# The Runge–Gross action and the exchange–correlation potential of a quantum dot

Time-dependent density functional theory replaces interacting electrons by noninteracting Kohn–Sham electrons with the same density $n(\mathbf r,t)$. The potential that achieves this contains an exchange–correlation part $v_{xc}$. We relate $v_{xc}$ to an action, then infer a model of it from action values for a semiconductor quantum dot.

## Premises and conventions

Consider $N$ electrons of effective mass $m$ during $0\le t\le\tau$. Their normalized state obeys $i\hbar\partial_t\Psi=\hat H\Psi$, with $\hat H=\hat T+\hat W+\int v\,\hat n\,d^3r$. Here $\hat T$ is the kinetic energy, $v$ the confining potential energy, and $\hat W$ the sum of pair repulsions $\kappa/|\mathbf r-\mathbf r'|$, where $\kappa=e^2/(4\pi\varepsilon_0\varepsilon_r)$. The Kohn–Sham system has state $\Phi$, potential $v_s$ and no $\hat W$. The Hartree potential and energy are

$$v_H(\mathbf r,t)=\kappa\int\frac{n(\mathbf r',t)}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad E_H=\frac12\int n\,v_H\,d^3r,$$

and $v_{xc}$ is defined by $v_s=v+v_H+v_{xc}$.

The Runge–Gross theorem holds for a fixed initial state, potentials with a Taylor series in time, and densities that decay fast enough at infinity. It says that $n$ determines $v$ up to an additive function of time, and hence $\Psi$ up to a phase. We assume that each density used can be produced in both systems, and that the maps from density to state and potential are differentiable and causal. Variations conserve $N$, so derivatives with respect to $n$ are also defined up to a function of time.

We fix the phases by

$$\langle\Psi|\partial_t\Psi\rangle=\langle\Phi|\partial_t\Phi\rangle=0.\tag{1}$$

This amounts to choosing the additive function so that each Hamiltonian has zero expectation value.

## From the action to the potential

The Runge–Gross action is

$$A[n]=B[n]-\int_0^\tau\!dt\int n\,v\,d^3r,\qquad B[n]=\int_0^\tau\langle\Psi[n]|\,i\hbar\partial_t-\hat T-\hat W\,|\Psi[n]\rangle\,dt.$$

Define $B_s$ in the same way with $\Phi$ and without $\hat W$, and set

$$A_{xc}=B_s-B-\int_0^\tau E_H\,dt.\tag{2}$$

Vary $n$ at fixed $v$ and integrate by parts in time:

$$\delta A=2\,\mathrm{Re}\int_0^\tau\langle\delta\Psi|(i\hbar\partial_t-\hat H)\Psi\rangle\,dt+i\hbar\,\langle\Psi|\delta\Psi\rangle\Big|_0^\tau.\tag{3}$$

At the density that $v$ produces, the Schrödinger equation removes the integral. The fixed initial state removes the term at $t=0$. The term at $\tau$ remains, because the density history already determines $\delta\Psi(\tau)$. Therefore

$$v=\frac{\delta B}{\delta n}-b,\qquad b(\mathbf r,t)=i\hbar\left\langle\Psi(\tau)\,\middle|\,\frac{\delta\Psi(\tau)}{\delta n(\mathbf r,t)}\right\rangle.$$

Likewise $v_s=\delta B_s/\delta n-b_s$, with $b_s$ built from $\Phi$. Subtracting and using (2) gives

$$\boxed{v_s=v+v_H+v_{xc},\qquad v_{xc}=\frac{\delta A_{xc}}{\delta n}+b-b_s.}\tag{4}$$

If both actions are assumed stationary, $b$ and $b_s$ drop out and (4) becomes the formal definition $v_{xc}=\delta A_{xc}/\delta n$.

Rephasing $\Psi\to e^{-i\theta(t)}\Psi$ with $\theta(0)=0$ adds $\hbar\theta(\tau)$ to $B$ and $\hbar\,\delta\theta(\tau)/\delta n$ to $b$. The potential in (4) is unchanged, but the value of $A_{xc}$ depends on the phase convention.

### Stationarity and the causality paradox

A counterexample shows that stationarity cannot be assumed in general. Move the ground state $\psi_0(x)$ of one electron in a harmonic well of frequency $\omega$ along a path $X(t)$, starting from rest:

$$\Psi=\psi_0(x-X)\exp\!\left\{\frac{im}{\hbar}\left[\dot X(x-X)+\int_0^t\dot X^2dt'\right]\right\}.$$

This state obeys (1) and is driven by $v=\tfrac12m\omega^2(x-X)^2-m\ddot Xx$, plus a function of time. Its $B$ is a constant minus $\int\tfrac12m\dot X^2dt$. For a variation $\delta X$ that keeps the initial state and vanishes at $\tau$, we get $\delta B=\int m\ddot X\,\delta X\,dt$ and $\int v\,\delta n\,dx=-m\ddot X\,\delta X$. Thus $\delta A=2\int m\ddot X\,\delta X\,dt$, and an accelerated path is not stationary.

The formal definition also restricts the kernel $f_{xc}=\delta v_{xc}(\mathbf r,t)/\delta n(\mathbf r',t')$. As a second derivative of $A_{xc}$, the kernel would be symmetric under exchange of its two space-time points. Causality makes it vanish for $t'>t$, so symmetry would make it vanish for $t'<t$ too. This conflict between memory, symmetry and causality is the causality paradox. In (4), a causal kernel with memory is possible because $b-b_s$ supplies the unsymmetric part.

### Stationary ground states

Let $\Psi$ and $\Phi$ be nondegenerate ground states with the same density. Under (1) both are independent of time. With $F=\langle\Psi|\hat T+\hat W|\Psi\rangle$ and $T_s=\langle\Phi|\hat T|\Phi\rangle$, we have $B=-\tau F$ and $B_s=-\tau T_s$, so

$$A_{xc}=\tau\,(F-T_s-E_H)=\tau E_{xc}.\tag{5}$$

The bracket defines the ground-state exchange–correlation energy. A variation from one ground state to another changes the initial state too, but $\delta\Psi$ is the same at both ends. The two end terms in (3) then cancel in each system, and $v_{xc}=\delta E_{xc}/\delta n$.

## The inverse problem

A model dot holds $N=2$ electrons in a spin singlet, in a semiconductor with an assumed $\varepsilon_r$ of 12. The confinement is taken to be adjusted so that the ground-state density is

$$n(r)=\frac{N}{\pi^{3/2}\ell^3}\,e^{-r^2/\ell^2}.$$

The table lists $d=(B_s-B)/\hbar$ as a calculation under convention (1) would yield it for $\tau=$ 1 ps. The values are made for the exercise and rounded. Each has an independent error of standard deviation $\sigma=$ 0.1, rounding included. We treat $\ell$, $\tau$ and $\varepsilon_r$ as error-free.

| Run $k$ | Width $\ell_k$ (nm) | $d_k$ |
|---|---|---|
| 1 | 5 | 26.9 |
| 2 | 10 | 12.9 |
| 3 | 20 | 6.1 |

We assume the local form

$$E_{xc}=-C\int n\left(\frac{n}{n_*}\right)^{p}d^3r,\qquad v_{xc}=-(1+p)\,C\left(\frac{n}{n_*}\right)^{p},\tag{6}$$

where $n_*$ is the central density of run 2. The unknowns are the energy $C$, the exponent $p$, and from them the central potential $v_0=-(1+p)C$ of run 2.

### Step 1: remove the Hartree part

Poisson's equation gives $v_H=N\kappa\,\mathrm{erf}(r/\ell)/r$, and integration gives $E_H=N^2\kappa/(\sqrt{2\pi}\,\ell)$. By (2), each run yields

$$u_k=-\frac{A_{xc}}{\hbar}=\frac{\tau E_H(\ell_k)}{\hbar}-d_k.$$

The three values are 31.28, 16.19 and 8.45.

### Step 2: make the model linear

The Gaussian integral in (6) is $E_{xc}=-NC(1+p)^{-3/2}(\ell_2/\ell)^{3p}$. With (5), $y_k=\ln u_k$ and $z_k=3\ln(\ell_2/\ell_k)$, the model becomes a straight line:

$$y=a+pz,\qquad C=\frac{\hbar\,e^{a}(1+p)^{3/2}}{N\tau}.\tag{7}$$

### Step 3: fit

To first order, a data error gives $\delta y_k=-\delta d_k/u_k$. The inverse variances of the $y_k$ are therefore $w_k=u_k^2/\sigma^2$. Let bars denote means with these weights, and put $S_0=\sum w_k$ and $S_2=\sum w_k(z_k-\bar z)^2$. Minimizing $\chi^2=\sum w_k(y_k-a-pz_k)^2$ gives

$$p=\frac{1}{S_2}\sum_k w_k(z_k-\bar z)\,y_k,\qquad a=\bar y-p\bar z.\tag{8}$$

The data give $\bar z=$ 1.438, $a=$ 2.786 and $p=$ 0.3156, with $\chi^2=$ 0.20 for one degree of freedom.

## How the errors carry through

We work to first order and hold the weights fixed. Both $\bar y$ and $p$ are then linear in the independent $y_k$, so

$$\mathrm{var}\,\bar y=\frac1{S_0},\qquad \mathrm{var}\,p=\frac1{S_2},\qquad \mathrm{cov}(\bar y,p)=\frac{\sum w_k(z_k-\bar z)}{S_0S_2}=0.$$

By (7) and (8), both $C$ and $|v_0|$ have the form $Q\propto e^{\bar y-p\bar z}(1+p)^j$, with $j=3/2$ for $C$ and $j=5/2$ for $|v_0|$. Differentiating $\ln Q$ and adding the uncorrelated contributions gives

$$\left(\frac{\sigma_Q}{Q}\right)^2=\frac1{S_0}+\frac1{S_2}\left(\frac{j}{1+p}-\bar z\right)^2.$$

| Model quantity | Inferred value | Standard deviation |
|---|---|---|
| $p$ | 0.3156 | 0.0023 |
| $C$ (meV) | 8.057 | 0.023 |
| $v_0$ (meV) | -10.601 | 0.031 |

The exponent lies more than five standard deviations below $1/3$, the value at which $E_{xc}$ would scale as $1/\ell$ like $E_H$.

A shared error follows from (8) as well. Suppose each run leaves a phase $\theta(\tau)=$ 0.2 rad in $\Psi$, in violation of (1). Then $d_k$ falls by $\theta(\tau)$, and

$$\delta p=\frac{\theta(\tau)}{S_2}\sum_k\frac{w_k(z_k-\bar z)}{u_k}.$$

This shift is -0.0036, larger in magnitude than the standard deviation of $p$. The refitted $\chi^2$ is 0.56, still below 1, so the quality of the fit would not reveal the phase error.

## The inferred potential

At the center of run 2, $v_H=2N\kappa/(\sqrt\pi\,\ell_2)=$ 27.08 meV. Measured from its value far from the dot, $v_s-v=v_H+v_0$ is there 16.48 meV, with the same standard deviation as $v_0$.

Inserting the fitted $C$ and $p$ into (6) extends the potential of run 2 to every radius, $v_{xc}=v_0\,e^{-pr^2/\ell_2^2}$, which is plotted with $v_H$ and their sum for $\ell_2=$ 10 nm and $p=$ 0.3156. At the center, $v_{xc}$ cancels 39% of the Hartree repulsion. In this local model it decays as a Gaussian of width $\ell_2/\sqrt p=$ 17.8 nm, so far from the dot $v_s-v$ approaches the Hartree tail $N\kappa/r$.

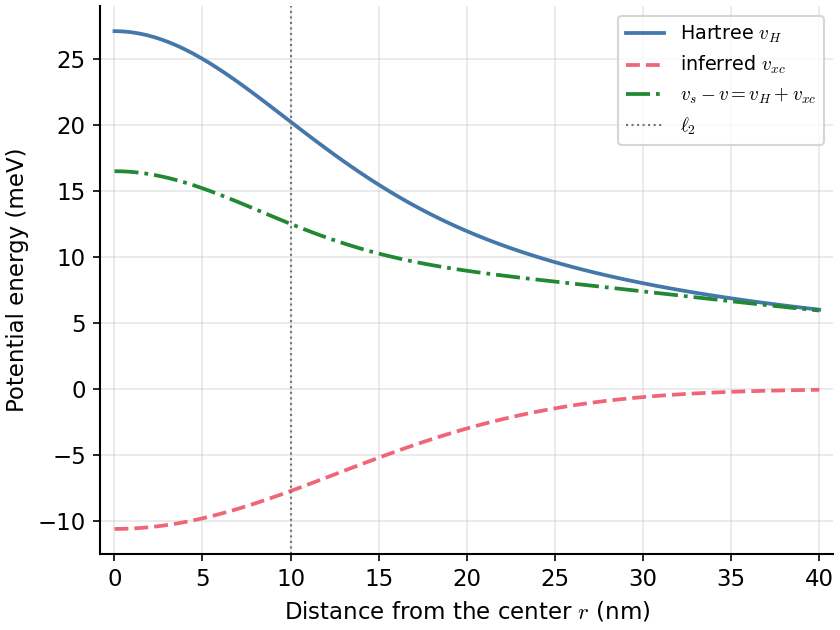

The data sample one family of densities, so they constrain the projection

$$\frac{dE_{xc}}{d\ell}=\int v_{xc}\,\frac{\partial n}{\partial\ell}\,d^3r.$$

Adding to $v_{xc}$ any function orthogonal to $\partial n/\partial\ell$ leaves this projection unchanged. The point value $v_0$ and its error bar therefore belong to the assumed local form (6).